\section*{Depassivation with a Gaussian spread of bond energies}

\subsection*{Model and dimensionless groups}
$P_b$ denotes a dangling bond on a Si atom at the Si/SiO$_2$ interface; $P_b$--D is the same site passivated by deuterium. Premises: all sites start passivated; $T$ is constant; each bond breaks at rate $k_0e^{-E/k_BT}$; released D never returns. The energies $E$ have a Gaussian density on the whole real line, with mean $E_d$ and standard deviation $w$.

The five inputs $k_0,t,E_d,w,k_BT$ form three dimensionless groups. Writing $E=E_d+wy$ merges two of them:
\begin{equation}
f=\int_{-\infty}^{\infty}\varphi(y)\,e^{-\tau e^{-sy}}dy,\qquad
\tau=k_0t\,e^{-E_d/k_BT},\quad s=\frac{w}{k_BT},
\end{equation}
with $\varphi(y)=e^{-y^2/2}/\sqrt{2\pi}$. At fixed $T$ and $w$, small $t$, small $k_0$ and large $E_d$ all mean small $\tau$.

\subsection*{Wide spread, $s\gg1$}
Let $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$. The survival factor $\exp(-k_0te^{-E/k_BT})$ rises from 0 to 1 with $E$, so it is the distribution function of a random energy $X$. Integration by parts gives
\begin{equation}
f=\left\langle Q\!\left(\frac{X-E_d}{w}\right)\right\rangle_X .
\end{equation}
$X$ is Gumbel distributed, with mean $E^*$, variance $\pi^2(k_BT)^2/6$ and third central moment $2\zeta(3)(k_BT)^3$, where
\begin{equation}
E^*=k_BT[\ln(k_0t)+\gamma],\qquad z=\frac{E^*-E_d}{w}=\frac{\ln\tau+\gamma}{s},
\end{equation}
and $\gamma$ is Euler's constant. Taylor expansion about $E^*$ at fixed $z$ gives
\begin{equation}
f=\tfrac12\operatorname{erfc}\frac{E^*-E_d}{\sqrt2\,w}
+\frac{\pi^2}{12s^2}z\varphi(z)+\frac{\zeta(3)}{3s^3}(1-z^2)\varphi(z)+O(s^{-4}).
\end{equation}
For $w\to\infty$ at fixed $\tau$, $f=\tfrac12-(\ln\tau+\gamma)/(\sqrt{2\pi}\,s)+O(s^{-3})$.

\subsection*{Narrow spread, $s\ll1$}
Expansion in $sy$, with $\langle y^2\rangle=1$, gives
\begin{equation}
f=e^{-\tau}\left[1+\tfrac12s^2\tau(\tau-1)+O(s^4)\right].
\end{equation}
The widths of $X$ and $E$ are equal at $w=\pi k_BT/\sqrt6$, the crossover between narrow and wide.

\subsection*{Early and late times, fixed $s$}
For $\tau\to0$, expand the exponential and average:
\begin{equation}
1-f=\tau e^{s^2/2}\left[1-\tfrac12\tau e^{3s^2/2}+O(\tau^2)\right].
\end{equation}
The two terms are equal in size at $\tau=2e^{-3s^2/2}$.

For $\tau\to\infty$, the exponent $-(y^2/2+\tau e^{-sy})$ peaks at $y=W/s$, where $We^W=s^2\tau$ and $W>0$. Laplace's method gives
\begin{equation}
f\simeq\frac{e^{-(W^2+2W)/(2s^2)}}{\sqrt{1+W}}
\left[1+\frac{s^2W(2W-3)}{24(1+W)^3}\right].
\end{equation}
For large $W$ the correction tends to $s^2/(12W)$; its scale $s^2/W$ is 1 at $\tau=e^{s^2}$.

In the wide regime $Q(z)\simeq\varphi(z)/z$ for large $z$. The $s^{-2}$ term then matches $Q$ at $z=\sqrt{12}\,s/\pi$, so relative accuracy in the late tail requires $z\ll s$.

\subsection*{Temperature, fixed $t$}
With $\Lambda=\ln(k_0t)+\gamma$,
\begin{align}
T\to0:&\quad f=Q(-E_d/w)-\varphi(E_d/w)\,\Lambda k_BT/w+O(T^2),\\
T\to\infty:&\quad f=e^{-k_0t}\left[1+k_0tE_d/(k_BT)+O(T^{-2})\right].
\end{align}
For $\Lambda>0$ the wide-spread midpoint $z=0$ lies at $T=E_d/(k_B\Lambda)$.

\subsection*{Numbers for a $P_b$--D model}
Assumed: $E_d=$ 2.8 eV, $k_0=$ 10 ps$^{-1}$, and the three widths $w$ in the table. Given: 900 K for 3600 s. Then $E^*=$ 3.00 eV, and the crossover width is 0.0995 eV.

\begin{center}
\begin{tabular}{cccccc}
$w$ (eV) & $s$ & $z$ & $f$, integral & $Q(z)$ & $Q(z)$ + $s^{-2}$ term\\ \hline
0.1 & 1.29 & 2.01 & 0.0646 & 0.0220 & 0.0743\\
0.2 & 2.58 & 1.01 & 0.183 & 0.157 & 0.187\\
0.4 & 5.16 & 0.503 & 0.313 & 0.307 & 0.313
\end{tabular}
\end{center}

The $s^{-2}$ term reduces the error in every row. For $w=$ 0.2 eV at this temperature, the linear regime ends near 0.0445 s, $z=0$ falls at 268 s, and the late-time scale $\tau=e^{s^2}$ is reached at 3.69 × 10⁵ s.

With the $s^{-2}$ term added, $Q(z)$ follows the integral closely from about $w=$ 0.2 eV upward, whereas $Q(z)$ alone stays clearly below it near the crossover width. The curves give $f$ against $w$ after 3600 s at 900 K, with $E_d=$ 2.8 eV and $k_0=$ 10 ps$^{-1}$ held fixed; the vertical line marks the crossover $w=\pi k_BT/\sqrt6$.

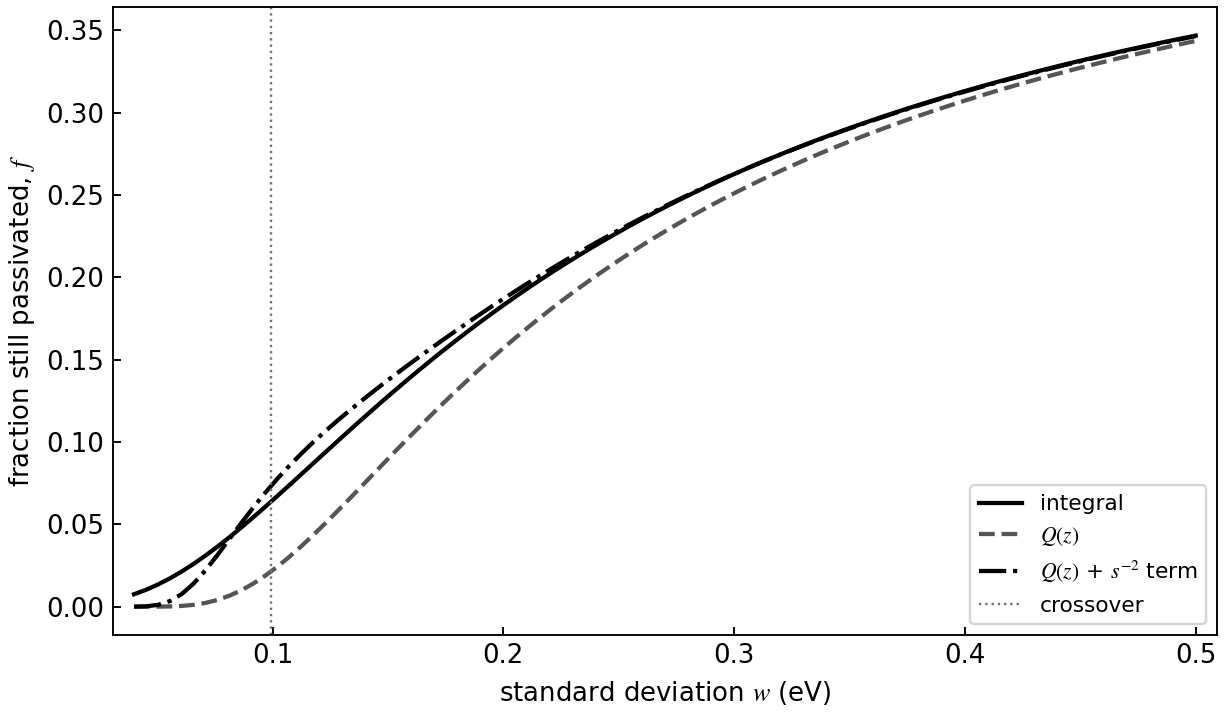

